Appendix A. Radiation trapping time of cold resonant scatterers

A.1 Model and result

The radiation trapping time τ of a cloud is the time constant of the slowest mode of the mean light intensity inside it, which decays as exp(−t/τ). The model has four premises.

1. The atoms sit at fixed, independent, random positions, with uniform number density n, in an infinite slab of thickness L or a sphere of radius R. "Cold" stands for this limit, in which there is neither Doppler shift nor recoil.

2. Each atom has a closed transition from a level with J = 0 to a level with J = 1, with angular frequency ω₀ and dipole matrix element d₀. With k = ω₀/c, the excited population decays radiatively at the rate Γ = d₀²k³/(3πε₀ħ). There is no other loss and no dephasing.

3. The light is weak enough for linear response and has a single carrier frequency ω, with detuning δ = ω − ω₀. Both |δ| and Γ are much smaller than ω₀, so the rotating-wave approximation is made and k is held constant in prefactors.

4. The cloud is dilute, n ≪ k³, and its surface does not reflect. The intensity averaged over positions is taken as the sum of the intensities of the scattering paths that visit no atom twice (ladder approximation).

Write the field at an atom as Re[E e exp(−iωt)], with e a unit polarisation vector, and define the Rabi frequency Ω = d₀E/ħ. In the rotating frame the excited-state amplitude a obeys

da/dt = (iδ − Γ/2)a + iΩ/2.   (A1)

The photon flux is Φ = ε₀c|E|²/(2ħω₀), so that |Ω|² = σ₀ΓΦ with σ₀ = 6π/k². The stationary solution a = −(Ω/2)/(δ + iΓ/2) scatters Γ|a|² = σΦ photons per unit time, which defines the cross section and the mean free path:

σ = σ₀(Γ²/4)/(δ² + Γ²/4),   ℓ = 1/(nσ).   (A2)

The optical thickness is b = L/ℓ for the slab and b = R/ℓ for the sphere, both at the working detuning. A diameter of the sphere thus has optical thickness 2b.

Both routes below give a mean time τ₁ per scattering and a diffusion constant D equal to

τ₁ = 1/Γ + ℓ/c,   D = ℓ²/(3τ₁),   (A3)

at any detuning within premise 3. For Γℓ/c ≪ 1, and to leading order for b ≫ 1, they give

D = ℓ²Γ/3,   τ = 3b²/(π²Γ).   (A4)

A.2 First route: phase delays along a random walk

Weight of a step. The atom carries a dipole of amplitude 2d₀a. At distance r in the direction of the unit vector u, its far field is fE exp(ikr)/r times the part of e transverse to u, where

f = 2k²d₀a/(4πε₀E) = −[3/(2k)](Γ/2)/(δ + iΓ/2).   (A5)

Between scatterings the mean field in a dilute medium propagates with the wave number given by Foldy's formula,

K = ω/c + 2πnf/k.   (A6)

Equation (A5) gives (8π/3)|f|² = (4π/k) Im f = σ, and hence 2 Im K = 1/ℓ.

Call one scattering, together with the flight to the next atom, a step. It multiplies the field amplitude by f exp(iKr)/r and projects the polarisation. The volume element in the solid angle d²u holds nr² dr d²u atoms, so the step has the intensity weight

n|f|²(1 − |u·e|²) exp(−r/ℓ) dr d²u = [exp(−r/ℓ) dr/ℓ] × [(3/(8π))(1 − |u·e|²) d²u].   (A7)

Each bracket integrates to one. A path is therefore a random walk whose step lengths are independent of the directions and have ⟨r⟩ = ℓ and ⟨r²⟩ = 2ℓ².

Duration of a step. Let H(ω) be the product of the amplitude factors along a path. The component of the intensity that varies as exp(−iνt) is transmitted with the factor H(ω + ν/2)H*(ω − ν/2). The modulus of this product is even in ν and its phase is odd. To first order in ν it equals |H|² exp(iνT), with T = d(arg H)/dω, and this is a shift in time by T. Phases add along the path, so T is a sum of contributions from the scatterings and the flights.

A scattering contributes the Wigner delay

τₛ = d(arg f)/dω = (Γ/2)/(δ² + Γ²/4).   (A8)

A flight of length r contributes r d(Re K)/dω. From (A5) and (A6),

Re K = ω/c − nσ₀(Γ/4)δ/(δ² + Γ²/4).

Differentiating, multiplying by the mean length ℓ and using (A2) gives the mean propagation delay

τₚ = ℓ/c + (1/Γ)(δ² − Γ²/4)/(δ² + Γ²/4).   (A9)

The density has cancelled from the second term, because the dispersion is proportional to n and the length of the flight to 1/n. Over a common denominator the two delays add to

τ₁ = τₛ + τₚ = ℓ/c + (Γ²/2 + δ² − Γ²/4)/[Γ(δ² + Γ²/4)] = ℓ/c + 1/Γ.   (A10)

On resonance a Wigner delay of 2/Γ is offset by a dispersive advance of 1/Γ. For |δ| ≫ Γ the Wigner delay tends to zero and the dispersive delay tends to 1/Γ.

The detuning δ runs across the resonance in the figure, which shows the Wigner delay (A8), the dispersive delay τₚ − ℓ/c from (A9) and their sum, all in units of 1/Γ and independent of the density. The dispersive delay is negative for |δ| < Γ/2 and changes sign where the Wigner delay alone equals 1/Γ. Its dip mirrors the peak of the Wigner delay, so the sum stays at 1/Γ at every detuning.

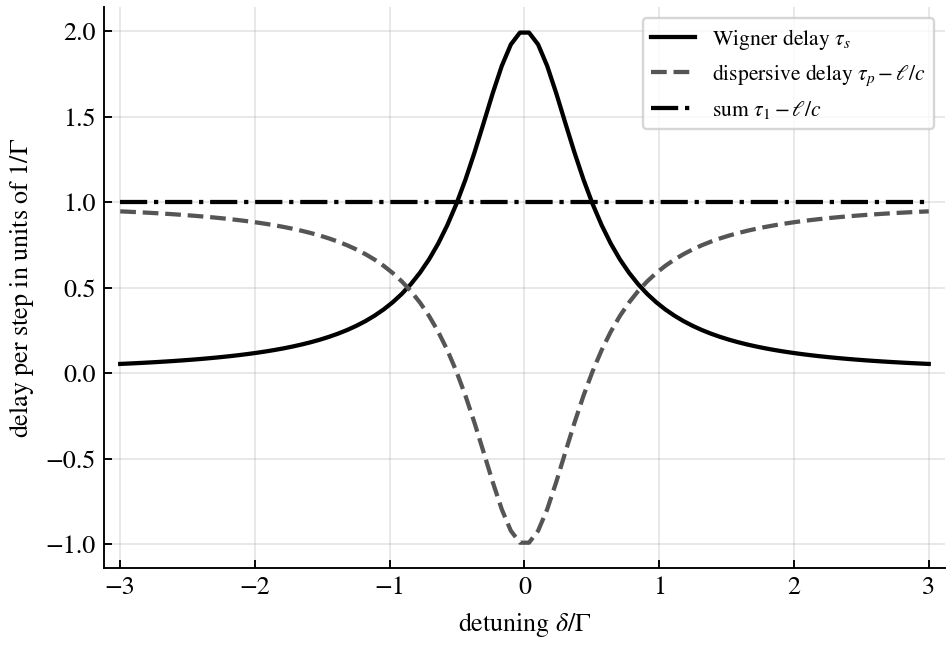

The spread of the delay follows from the same factors taken to all orders in ν. Let the subscripts ± denote the frequencies ω ± ν/2. Summed over all directions and lengths, a step transmits the modulation with the factor

M = (8π/3)n f₊f₋* ∫ exp[i(K₊ − K₋*)r] dr,   0 < r < ∞.

With Δ = δ² + (Γ − iν)²/4, equations (A5) and (A6) give

(8π/3)n f₊f₋* = nσ₀Γ²/(4Δ),
−i(K₊ − K₋*) = nσ₀Γ(Γ − iν)/(4Δ) − iν/c.

M is the first of these divided by the second, so

1/M = 1 − iν/Γ − iν(ℓ/c)Δ/(δ² + Γ²/4).   (A11)

A sequence of N steps has the factor Mᴺ, so the mean and the variance of its delay are both proportional to N. When the term in ℓ/c is dropped, M is the Fourier transform of the waiting-time density Γ exp(−Γt), and N steps take the time N/Γ with standard deviation √N/Γ. For N ≫ 1 the elapsed time can therefore be identified with Nτ₁.

Spreading of the walk. After scattering into u, the polarisation is Pe, normalised, with the projector P = 1 − uuᵀ. Both P and the weight (A7) are unchanged when u is reversed. Each displacement consequently has zero mean whatever preceded it, and different displacements are uncorrelated.

The distribution of directions is fixed by the matrix W = ⟨ee†⟩, which has unit trace. The factor |Pe|² = 1 − |u·e|² in the weight cancels the normalisation of the new polarisation, so a step maps W to 3/2 times the average of PWP over the unit sphere. The Cartesian averages ⟨u₁²⟩ = 1/3, ⟨u₁⁴⟩ = 1/5 and ⟨u₁²u₂²⟩ = 1/15 give

W → (6W + Wᵀ + 1)/10,   (A12)

where 1 is the unit matrix. Each step multiplies the symmetric traceless part of W by 7/10 and the antisymmetric part by 1/2. Thus W tends to one third of the unit matrix at a rate independent of b, and the directions become isotropic. The variance of a step along any axis is then ⟨r²⟩/3 = 2ℓ²/3.

The displacements have zero conditional mean and finite moments, so the functional central limit theorem for martingales applies: on scales much larger than ℓ the walk is a Brownian motion. Equating its variance along an axis, 2Dt, to 2Nℓ²/3 at t = Nτ₁ gives

D = ℓ²/(3τ₁).   (A13)

Slowest mode. Slab and sphere are convex, so light that crosses the surface does not return. As b → ∞ the step length vanishes relative to the size of the cloud, and the density ρ of walkers obeys ∂ρ/∂t = D∇²ρ with ρ = 0 on the surface.

In the slab 0 < z < L the laterally uniform modes are sin(jπz/L), with j = 1, 2, … and decay rates D(jπ/L)². In the sphere the function rρ of a radial mode obeys the one-dimensional diffusion equation and vanishes at r = 0 and r = R. The modes are sin(jπr/R)/r, with rates D(jπ/R)². Lateral or angular variation adds a non-negative term to −∇², so j = 1 is the slowest mode in each case. Its time constant is L²/(π²D) or R²/(π²D), and with the respective definitions of b both become

τ = 3b²τ₁/π² = [3b²/(π²Γ)](1 + Γℓ/c).   (A14)

For Γℓ/c ≪ 1, equations (A13) and (A14) reduce to (A4).

A.3 Second route: energy balance and an integral equation

This route starts again from (A1) and adds the premise that every atom emits isotropically, so that polarisation is not followed.

Balance for one atom. By (A1), the excited population p = |a|² obeys

dp/dt = −Γp + w,   w = Im(Ω*a).   (A15)

The cycle-averaged power delivered by the field to the dipole 2d₀a is ħωw. Hence w is the number of photons removed per unit time from the incident light, while Γp is the number emitted.

Seek a mode in which all populations and fluxes decay as exp(−γt), with 0 < γ < Γ. The field envelopes then vary as exp(−γt/2), and (A1) gives a = (iΩ/2)/[(Γ − γ)/2 − iδ]. Equation (A15) becomes w = (Γ − γ)p. With |Ω|² = σ₀ΓΦ, the removal rate is w = σᵧΦ, where

σᵧ = σ₀[Γ(Γ − γ)/4]/[δ² + (Γ − γ)²/4].   (A16)

Let ℓᵧ = 1/(nσᵧ), and let bᵧ be the optical thickness formed with ℓᵧ. The ratio of the denominators in (A2) and (A16) lies between 1 and Γ²/(Γ − γ)², so at every detuning

1 − γ/Γ ≤ bᵧ/b ≤ 1/(1 − γ/Γ).   (A17)

Balance for the cloud. A beam loses the fraction ds/ℓᵧ of its photons over a length ds. An atom therefore produces at distance s the flux Γp exp(−s/ℓᵧ)/(4πs²), with p evaluated at the earlier time t − s/c, when it was larger by the factor exp(γs/c). By premise 4 the fluxes from different atoms add. Summing over the sources and multiplying by σᵧ gives w, and so

(Γ − γ)p(r) = Γ ∫ G(s) exp(γs/c) p(r′) d³r′,
G(s) = exp(−s/ℓᵧ)/(4πℓᵧs²),   (A18)

where r and r′ are now positions, s = |r − r′|, and the integral covers the cloud. The integral of G over all space is one at any detuning: in an unbounded medium every emitted photon is taken up by another atom.

Diffusion constant. In an unbounded medium insert a plane wave of wave number Q for p. The angular integration yields the factor sin(Qs)/(Qs), and the radial integration, for γℓᵧ < c, gives

1 − γ/Γ = arctan[Qℓᵧ/(1 − γℓᵧ/c)]/(Qℓᵧ).   (A19)

To first order in γ and Q², the right side is 1 + γℓ/c − Q²ℓ²/3. The difference between ℓᵧ and ℓ does not enter at this order, since by (A17) it is itself of order γ and multiplies either γ or Q². It follows that

γ(1/Γ + ℓ/c) = Q²ℓ²/3.

This is the diffusive law γ = DQ², with D and τ₁ as in (A3). The term 1/Γ is here the time for which an atom stores an excitation, and the detuning enters through the range of G alone.

Reduction to one dimension. For the bounded cloud take the limit Γℓ/c → 0 and measure lengths in units of ℓᵧ. Equation (A18) then says that 1 − γ/Γ is an eigenvalue of the integral operator with kernel G. This kernel is positive and symmetric, so by the Perron–Frobenius–Jentzsch theorem the largest eigenvalue Λ belongs to a positive function with the symmetry of the cloud. In the slab, a lateral modulation multiplies G by a phase factor and cannot raise Λ.

Integrating G over a plane at distance x gives

κ(x) = ½ ∫₀¹ exp(−|x|/μ) dμ/μ,
g(q) = ∫₀¹ dμ/(1 + q²μ²) = (arctan q)/q,   (A20)

where μ = |x|/s and g is the Fourier transform of κ. The integral for g shows that q²/3 − q⁴/5 ≤ 1 − g(q) ≤ q²/3.

In the sphere, integrating G over the directions of a source at radius x′, seen from radius x, gives [κ(x − x′) − κ(x + x′)]/(xx′). The function xp(x), continued as an odd function, therefore obeys the same equation as p in a slab:

Λχ(x) = ∫ κ(x − x′)χ(x′) dx′,   −h < x, x′ < h.   (A21)

For the slab, χ = p is even and h = bᵧ/2. For the sphere, χ = xp is odd and h = bᵧ. In both cases χ is positive on 0 < x < h.

Upper bound on 1 − Λ. Take the trial function χ₀ = cos(πx/bᵧ) for the slab and χ₀ = sin(πx/bᵧ) for the sphere, and set it to zero outside the interval. It vanishes at x = ±h and is therefore continuous. By the Rayleigh principle and Parseval's theorem, 1 − Λ is at most the average of 1 − g(q) weighted with the squared modulus of the Fourier transform of χ₀. Using 1 − g(q) ≤ q²/3 and transforming back gives

1 − Λ ≤ (1/3) ∫ (dχ₀/dx)² dx / ∫ χ₀² dx = π²/(3bᵧ²).   (A22)

Lower bound on 1 − Λ. Let bᵧ > 1. Take ψ = cos(qx) with q = π/(bᵧ + 2) for the slab, and ψ = sin(qx) with q = π/(bᵧ + 1) for the sphere. In both cases q < π/2, ψ is positive on 0 < x < h, and ψ(h + y) = sin[q(1 − y)].

The convolution of κ with ψ over the whole line is g(q)ψ. The parts outside the interval follow from (A20) and the integral over y > 0,

S(μ) = ∫ exp(−y/μ) sin[q(1 − y)] dy/μ = (sin q − qμ cos q)/(1 + q²μ²).

Subtracting them leaves, for the integral over −h < x′ < h,

∫ κ(x − x′)ψ(x′) dx′ = g(q)ψ(x) − ½ ∫₀¹ [exp(−(h − x)/μ) ± exp(−(h + x)/μ)] S(μ) dμ,   (A23)

with the upper sign for the slab and the lower for the sphere. Since tan q > q, S is positive for 0 < μ ≤ 1. The square bracket is positive for x > 0, so there the left side is at most g(q)ψ(x). Multiply this inequality by χ, integrate over 0 < x < h, and use the parity of χ and ψ and the symmetry of κ to let the kernel act on χ. The result is Λ ≤ g(q), and together with (A22),

q²/3 − q⁴/5 ≤ 1 − Λ ≤ π²/(3bᵧ²).   (A24)

Decay rate. The slowest mode has the smallest γ that solves γ = Γ[1 − Λ(bᵧ)]. At γ = 0 the right side exceeds the left. For γ ≤ Γ/2, equation (A17) gives bᵧ ≥ b/2, so the right side is at most 4π²Γ/(3b²), which is below Γ/2 when b ≥ 6. By continuity a smallest root then exists, and it satisfies γ/Γ ≤ 4π²/(3b²).

Inserted in (A17), this gives bᵧ = b[1 + O(1/b²)]. Both bounds in (A24) then equal π²/(3b²) up to a relative correction of order 1/b or smaller, and

τ = 1/γ = [3b²/(π²Γ)][1 + O(1/b)]   (A25)

for slab and sphere, uniformly in δ. This is (A4).

A.4 What each route assumes

Both routes use premises 1 to 4. Fixed positions keep δ, and with it ℓ, the same from one scattering to the next, and uniform density makes ℓ independent of position. The purely radiative width normalises the weight (A7) in the first route, and in the second it makes the loss Γp of the atom equal to its emission. Premise 4 allows intensities to be added, over paths in the first route and over sources in the second.

Both routes need Γℓ/c ≪ 1 and b ≫ 1 to reach (A4). Since ℓ grows as 1 + 4δ²/Γ², these two conditions limit the detuning for a given cloud. Within them the time per scattering is independent of δ, whereas τ falls as 1/(1 + 4δ²/Γ²)² because the number of steps Γτ = 3b²/π² falls.

The first route also uses the phases of f and of the mean field, including the real part of Foldy's wave number. It replaces the delay of a path by Nτ₁, which requires N ≫ 1, and the walk by a Brownian motion absorbed at the geometric surface, which requires b ≫ 1. It gives the leading term in b without a bound on the remainder. It keeps the dipole pattern and the polarisation, and it obtains the isotropy of the steps from (A12).

The second route assumes isotropic emission and a single exponential time dependence with γ < Γ, and it drops the retardation before bounding the eigenvalue. It uses no phase delay, no diffusion equation and no boundary condition, since the surface enters as the limit of the integral in (A18). Its bounds (A24) hold for isotropic emitters, and the first route shows that dipole emitters have the same leading term.

The two descriptions of a step agree when ν = −iγ, for which exp(−iνt) = exp(−γt). The attenuation coefficient −i(K₊ − K₋*) of the first route then becomes 1/ℓᵧ − γ/c, which is the one in (A18). Without the term in ℓ/c, 1/M becomes 1 − γ/Γ, the eigenvalue in (A21).

A.5 The premises in a model ytterbium cloud

Take a model of ytterbium with a line at 556 nm and an atomic mass m of 174 amu. Assume the level scheme of premise 2, a linewidth Γ/2π of 200 kHz, a density of 5 × 10¹¹ cm⁻³, and a size L or R of 1 mm. The numbers that follow are those of this model.

The lifetime is 1/Γ = 796 ns and the resonant cross section is σ₀ = 0.148 μm². The cloud is dilute, with n/k³ = 3.5 × 10⁻⁴. The table gives the two delays from (A8) and (A9), and D and τ from (A4). Its last column is the ratio of the lower to the upper bound in (A24), evaluated for the slab at bᵧ = b.

δ/Γ | Γτₛ | Γ(τₚ − ℓ/c) | ℓ (μm) | b | D (cm²/s) | τ (ms) | ratio of bounds
0 | 2 | −1 | 13.5 | 73.8 | 0.769 | 1.32 | 0.95
1/2 | 1 | 0 | 27.1 | 36.9 | 3.08 | 0.329 | 0.90
1 | 2/5 | 3/5 | 67.7 | 14.8 | 19.2 | 0.0527 | 0.76

The largest value of Γℓ/c among these rows is 2.8 × 10⁻⁷, so the condition Γℓ/c ≪ 1 is met in all three.

Premise 1 can be examined with the conservation of energy and momentum. A free atom, initially at rest, that deflects a photon through an angle θ takes up the energy ħ²k²(1 − cos θ)/m. The weight (A7) has ⟨cos θ⟩ = 0, so the angular frequency of the light would fall on average by ħk²/m per scattering, which is 0.037 Γ in the model. Over 3b²/π² steps this drift reaches the half width Γ/2 at

b = π√[mΓ/(6ħk²)] = 6.7.

Every b in the table exceeds this value. Free atoms with these parameters therefore do not meet premise 1 at these thicknesses, even if they start at rest, and the tabulated trapping times are those of atoms held in place.